# The Hylleraas functional for matrix product state perturbation theory

The second-order energy of a multireference state is the minimum of a quadratic functional, and a matrix product state (MPS) can lower that functional one tensor at a time. Answer each **Predict** question before reading the step that follows it.

## 1. Premises

Let $H$ be a Hermitian Hamiltonian with one- and two-electron terms in a finite orthonormal orbital basis, at fixed electron number. Divide the orbitals into core, active and virtual classes. A *sector* $s=(N_c,N_a,N_v)$ is spanned by all determinants with these electron numbers in the three classes, and $P_s$ projects on it. The sector with full core and empty virtual orbitals is the complete active space (CAS), with projector $P_0$. The operator $Q=1-P_0$ projects on the *external space*.

Fink's zeroth-order Hamiltonian keeps every term of $H$ that conserves the three numbers:

$$H_0=\sum_s P_sHP_s,\qquad V=H-H_0. \tag{1}$$

We make two assumptions.

1. The normalised reference $\psi_0$ is the nondegenerate lowest eigenvector of $H$ within the CAS, with eigenvalue $E_0$. Hence $H_0\psi_0=E_0\psi_0$.
2. On the external space, $A=Q(H_0-E_0)Q$ has a lowest eigenvalue $\Delta>0$.

Together they make $E_0$ a nondegenerate eigenvalue of $H_0$, so Rayleigh–Schrödinger theory applies.

## 2. The second-order energy

Expand the eigenvector of $H_0+\lambda V$ as $\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots$, with $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$, and its eigenvalue as $E_0+\lambda E_1+\lambda^2E_2+\dots$. The first two orders give

$$(H_0-E_0)\psi_1=(E_1-V)\psi_0,$$

$$(H_0-E_0)\psi_2=(E_1-V)\psi_1+E_2\psi_0.$$

> **Predict.** What is $E_1$, and can $\psi_1$ have a component in the CAS?

Equation (1) gives $P_0VP_0=0$, so projecting the first-order equation on $\psi_0$ yields $E_1=0$. Applying $P_0$ then gives $(H_0-E_0)P_0\psi_1=0$. By assumption 1, $P_0\psi_1$ is a multiple of $\psi_0$, and orthogonality makes that multiple zero. Applying $Q$ leaves

$$A\psi_1=-b,\qquad b=QV\psi_0=QH\psi_0. \tag{2}$$

Projecting the second-order equation on $\psi_0$, and inverting $A$ by assumption 2, gives

$$E_2=\langle b|\psi_1\rangle=-\langle b|A^{-1}|b\rangle. \tag{3}$$

This energy is *uncontracted*: every external determinant has its own coefficient in $\psi_1$.

## 3. The functional and its error

For any external vector $\phi$, normalised or not, define the Hylleraas functional

$$L[\phi]=\langle\phi|H_0-E_0|\phi\rangle+2\,\mathrm{Re}\langle\phi|QV|\psi_0\rangle=\langle\phi|A|\phi\rangle+2\,\mathrm{Re}\langle\phi|b\rangle. \tag{4}$$

> **Predict.** Put $\phi=\psi_1+\delta$. Does a term linear in $\delta$ survive?

Equations (2) and (3) turn the two terms into

$$\langle\phi|A|\phi\rangle=-E_2-2\,\mathrm{Re}\langle\delta|b\rangle+\langle\delta|A|\delta\rangle,$$

$$2\,\mathrm{Re}\langle\phi|b\rangle=2E_2+2\,\mathrm{Re}\langle\delta|b\rangle.$$

The linear terms cancel in the sum, and assumption 2 bounds what remains:

$$\boxed{L[\phi]-E_2=\langle\delta|A|\delta\rangle\ge\Delta\,\|\delta\|^2\ge0.} \tag{5}$$

Thus $L$ is an upper bound on $E_2$, its error is quadratic in $\delta$, and equality holds if and only if $\phi=\psi_1$.

Since $A$ does not connect different sectors, $L=\sum_sL_s$ and $E_2=\sum_sE_{2,s}$. Equation (5) holds in each external sector with that sector's lowest eigenvalue $\Delta_s\ge\Delta$. We can therefore minimise sector by sector.

## 4. One tensor at a time

Arrange the orbitals in the order core, active, virtual, on $M$ sites. A site is one orbital or a group from one class, with occupation states $n_k$. Write

$$|\phi\rangle=\sum_{n_1\dots n_M}T_1^{n_1}T_2^{n_2}\cdots T_M^{n_M}\,|n_1\dots n_M\rangle. \tag{6}$$

The first factor is a row, the last is a column, and no matrix dimension exceeds the *bond dimension* $D$. Label each bond state by the number of electrons to its left, and keep the tensor entries that conserve this count. Allowing just $N_c$ and $N_c+N_a$ at the two class boundaries confines $\phi$ to sector $s$, as (4) requires.

Now choose a site $k$. QR factorisations from both ends, done label by label, move all non-orthonormal factors into $T_k$ without changing $\phi$. The left block states $|l\rangle$ and the right block states $|r\rangle$ are then orthonormal, and

$$|\phi\rangle=\sum_{lnr}t_{lnr}\,|l\,n\,r\rangle=Ut,\qquad U^\dagger U=1,$$

where the vector $t$ lists the allowed entries of $T_k$.

> **Predict.** With the other tensors fixed, is the best $t$ found from an eigenvalue problem or from a linear system?

No normalisation constraint is present, and substitution in (4) gives

$$L_s=t^\dagger A_{\rm eff}\,t+2\,\mathrm{Re}\,(t^\dagger b_{\rm eff}),\qquad A_{\rm eff}=U^\dagger AU,\quad b_{\rm eff}=U^\dagger b.$$

The local matrix is positive definite, because $t^\dagger A_{\rm eff}t\ge\Delta_s\|Ut\|^2=\Delta_s\|t\|^2$. The argument of Section 3 therefore applies again, and the unique minimiser $t_*$ solves a linear system:

$$A_{\rm eff}\,t_*=-b_{\rm eff},\qquad L_s[t]-L_s[t_*]=(t-t_*)^\dagger A_{\rm eff}\,(t-t_*). \tag{7}$$

A *sweep* solves (7) at successive sites, from one end to the other and back.

## 5. What the sweeps converge to

> **Predict.** Must $L_s$ converge? Must its limit be $E_{2,s}$?

Moving to the next site leaves $\phi$ unchanged, and by (7) an update cannot raise $L_s$. The values form a non-increasing sequence bounded below by (5), so they converge to a limit at or above $E_{2,s}$.

To see when a gap must remain, let $\omega_1\ge\omega_2\ge\dots$ be the Schmidt coefficients of $P_s\psi_1$ across some bond. The state (6) has Schmidt rank at most $D$ there. The Eckart–Young theorem on best low-rank approximation gives $\|\delta\|^2\ge\sum_{j>D}\omega_j^2$, so

$$L_s-E_{2,s}\ge\Delta_s\sum_{j>D}\omega_j^2. \tag{8}$$

Enlarging the bonds enlarges the trial set, so the lowest attainable $L_s$ cannot rise. Successive Schmidt decompositions write $P_s\psi_1$ itself in the form (6). The lowest attainable value therefore equals $E_{2,s}$ once every bond holds the Schmidt states of every label. A sweep is certain to reach it if the states $|l\,n\,r\rangle$ at some site span the sector, since (7) is then (2) in another basis.

## 6. Building the local equations

> **Predict.** Does (7) require the four-particle reduced density matrix (4-RDM), the array of expectation values in $\psi_0$ of four active creation and four active annihilation operators?

The Jordan–Wigner transformation turns each term of $H$ or $H_0$ into a product of one-site operators. A sum of such products is a matrix product operator, with elements $W_1^{n_1'n_1}\cdots W_M^{n_M'n_M}$. Take this form for $H_0-E_0$ and sum over the sites from the left, starting with $F^{(0)}=1$:

$$F^{(k)}_{l'wl}=\sum_{m'vm\,n'n}\big(T_k^{n'}\big)^*_{m'l'}\,F^{(k-1)}_{m'vm}\,\big(W_k^{n'n}\big)_{vw}\,\big(T_k^{n}\big)_{ml}.$$

The same recursion from the right, starting with $G^{(M+1)}=1$, gives $G^{(k)}$. Leaving site $k$ open yields

$$(A_{\rm eff})_{l'n'r',\,lnr}=\sum_{vw}F^{(k-1)}_{l'vl}\,\big(W_k^{n'n}\big)_{vw}\,G^{(k+1)}_{r'wr}.$$

For $b_{\rm eff}$, use the operator $H$, put the MPS tensors of $\psi_0$ on the ket side, and contract its tensor at site $k$ as well. The projector $Q$ drops out because the bra is external. Both sides of (7) thus follow from site tensors, and no 4-RDM is formed.

The derivation used three properties of $H_0$: it is Hermitian, conserves the sectors, and agrees with $H$ within the CAS. Dyall's $H_0$ shares them. It consists of the active-space Hamiltonian in the field of the filled core, Fock orbital energies for core and virtual electrons, and a constant that makes $P_0H_0P_0=P_0HP_0$.

Provided assumption 2 holds for the chosen $H_0$, the same procedure therefore bounds either of two energies from above. With Dyall's choice, (3) defines uncontracted second-order $n$-electron valence state perturbation theory (NEVPT2). With Fink's, it defines second-order multireference linearised coupled cluster theory (MRLCC).

## 7. Illustration: a pair model of C₂ with Fink's $H_0$

Place six electrons in two core orbitals $\pi_{ux},\pi_{uy}$, two active orbitals $\sigma_u,\sigma_g$ and two virtual orbitals $\pi_{gx},\pi_{gy}$. Let $B_p^\dagger=a_{p\uparrow}^\dagger a_{p\downarrow}^\dagger$ create a pair in orbital $p$, and let $\nu_p$ be half its electron number. The model is

$$H=\sum_p\varepsilon_p\nu_p+\sum_{p<q}K_{pq}\big(B_p^\dagger B_q+B_q^\dagger B_p\big)+J\,\nu_{\sigma_g}\big(\nu_{\pi_{gx}}+\nu_{\pi_{gy}}\big).$$

Both $H$ and $H_0$ preserve the space in which each orbital is empty or doubly occupied, so we work within it. Pair operators on different orbitals commute, and no fermionic signs arise.

All parameters are assumed, so the results belong to the model. The core pair energy is the zero of energy.

| Parameter | Assumed value (eV) |
|---|---|
| $\varepsilon_u$, for $\sigma_u$ | 8 |
| $\varepsilon_g$, for $\sigma_g$ | 10 |
| $\varepsilon_v$, for each $\pi_g$ | 26 |
| $K_\parallel$, between $\pi_u$ and $\pi_g$ of the same axis | 3 |
| $K$, between all other orbitals | 1 |
| $J$ | 4 |

The CAS Hamiltonian is

$$h=\begin{pmatrix}\varepsilon_u&K\\K&\varepsilon_g\end{pmatrix},$$

with $E_0$ = 7.5858 eV and normalised eigenvector $c=(c_u,c_g)$. Diagonalising the six external blocks gives $\Delta$ = 9.41 eV, which verifies assumption 2.

Because $V$ moves one pair, $b$ lies in three sectors. Let $X$ be the $2\times2$ matrix that exchanges $x$ and $y$. In sectors $(2,4,0)$ and $(4,0,2)$, $A$ equals $\varepsilon_u+\varepsilon_g-E_0+KX$ and $\varepsilon_v-E_0+KX$, respectively, and both have $b=K(c_u+c_g)(1,1)^T$. By (3) they contribute -0.0513 eV and -0.0302 eV.

Sector $(2,2,2)$ is a chain of three two-state sites: the emptied core orbital $i$, the occupied active orbital $a$ and the filled virtual orbital $j$. With each matrix acting on its own site,

$$A=\varepsilon_v-E_0+KX_{\rm core}+h+J\nu_{\sigma_g}+KX_{\rm virt},\qquad b_{iaj}=K_{ij}c_a.$$

In the basis $|\pm\rangle=(|x\rangle\pm|y\rangle)/\sqrt2$, the source is $b=\sum_\pm(K_\parallel\pm K)\,|\pm\rangle\otimes c\otimes|\pm\rangle$. Equation (3) then gives $E_{2,s}=E_++E_-$, where

$$E_\pm=-(K_\parallel\pm K)^2\,c^TA_\pm^{-1}c,\qquad A_\pm=\varepsilon_v-E_0\pm2K+h+J\nu_{\sigma_g}.$$

The values are $E_+$ = -0.5609 eV, $E_-$ = -0.1631 eV and $E_{2,s}$ = -0.7240 eV.

> **Predict.** Can sweeps with $D=1$ reach this value?

They cannot, because the two channels give Schmidt rank 2. Across the core–active bond, (8) requires a gap of at least 0.1617 eV. Start with active vector $c$ and virtual vector $|x\rangle$, and solve (7) at the core site first. Two sweeps give:

| Update | Site | $L_s$ (eV) | $\langle\delta\vert A\vert\delta\rangle$ (eV) |
|---|---|---|---|
| 1 | core | -0.3682 | 0.3558 |
| 2 | active | -0.3690 | 0.3550 |
| 3 | virtual | -0.4761 | 0.2479 |
| 5 | core | -0.5319 | 0.1921 |
| 7 | virtual | -0.5520 | 0.1720 |
| 9 | core | -0.5583 | 0.1657 |

The functional falls, and in each row the last column equals $L_s-E_{2,s}$, as (5) demands.

> **Predict.** What happens if both outer sites start in $|-\rangle$?

At either outer site, $b_{\rm eff}$ is then proportional to $|-\rangle$, which is an eigenvector of $A_{\rm eff}$. The sweeps stay in that channel and stop at $L_s=E_-$, above every entry in the table. A converged sweep therefore need not give the lowest value for its bond dimension.

Sweeps started in $|x\rangle$ level off just above the floor that (8) sets for $D=1$, which lies 0.1617 eV above $E_{2,s}$, while those started in $|-\rangle$ stay at $E_-$ = -0.1631 eV. The points show $L_s$ in sector $(2,2,2)$ after each of the nine updates of the two sweeps, with the assumed parameters of the model.

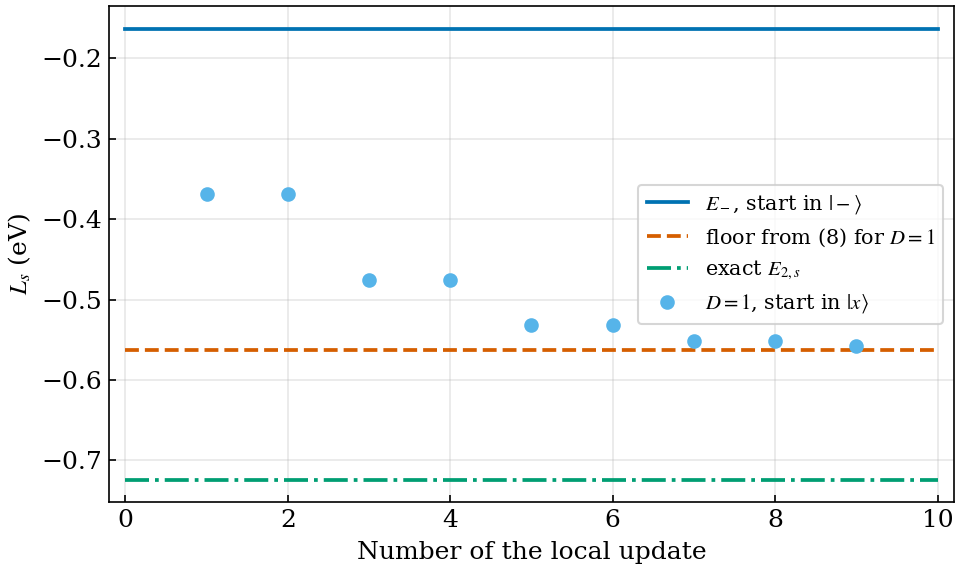

With $D=2$, the orthonormalised outer tensors are $2\times2$ unitary matrices, so the local basis at the active site spans the sector. One solution of (7) gives $L_s$ = -0.7240 eV, equal to $E_{2,s}$. Adding the other two sectors gives the model's second-order MRLCC energy, $E_2$ = -0.8055 eV.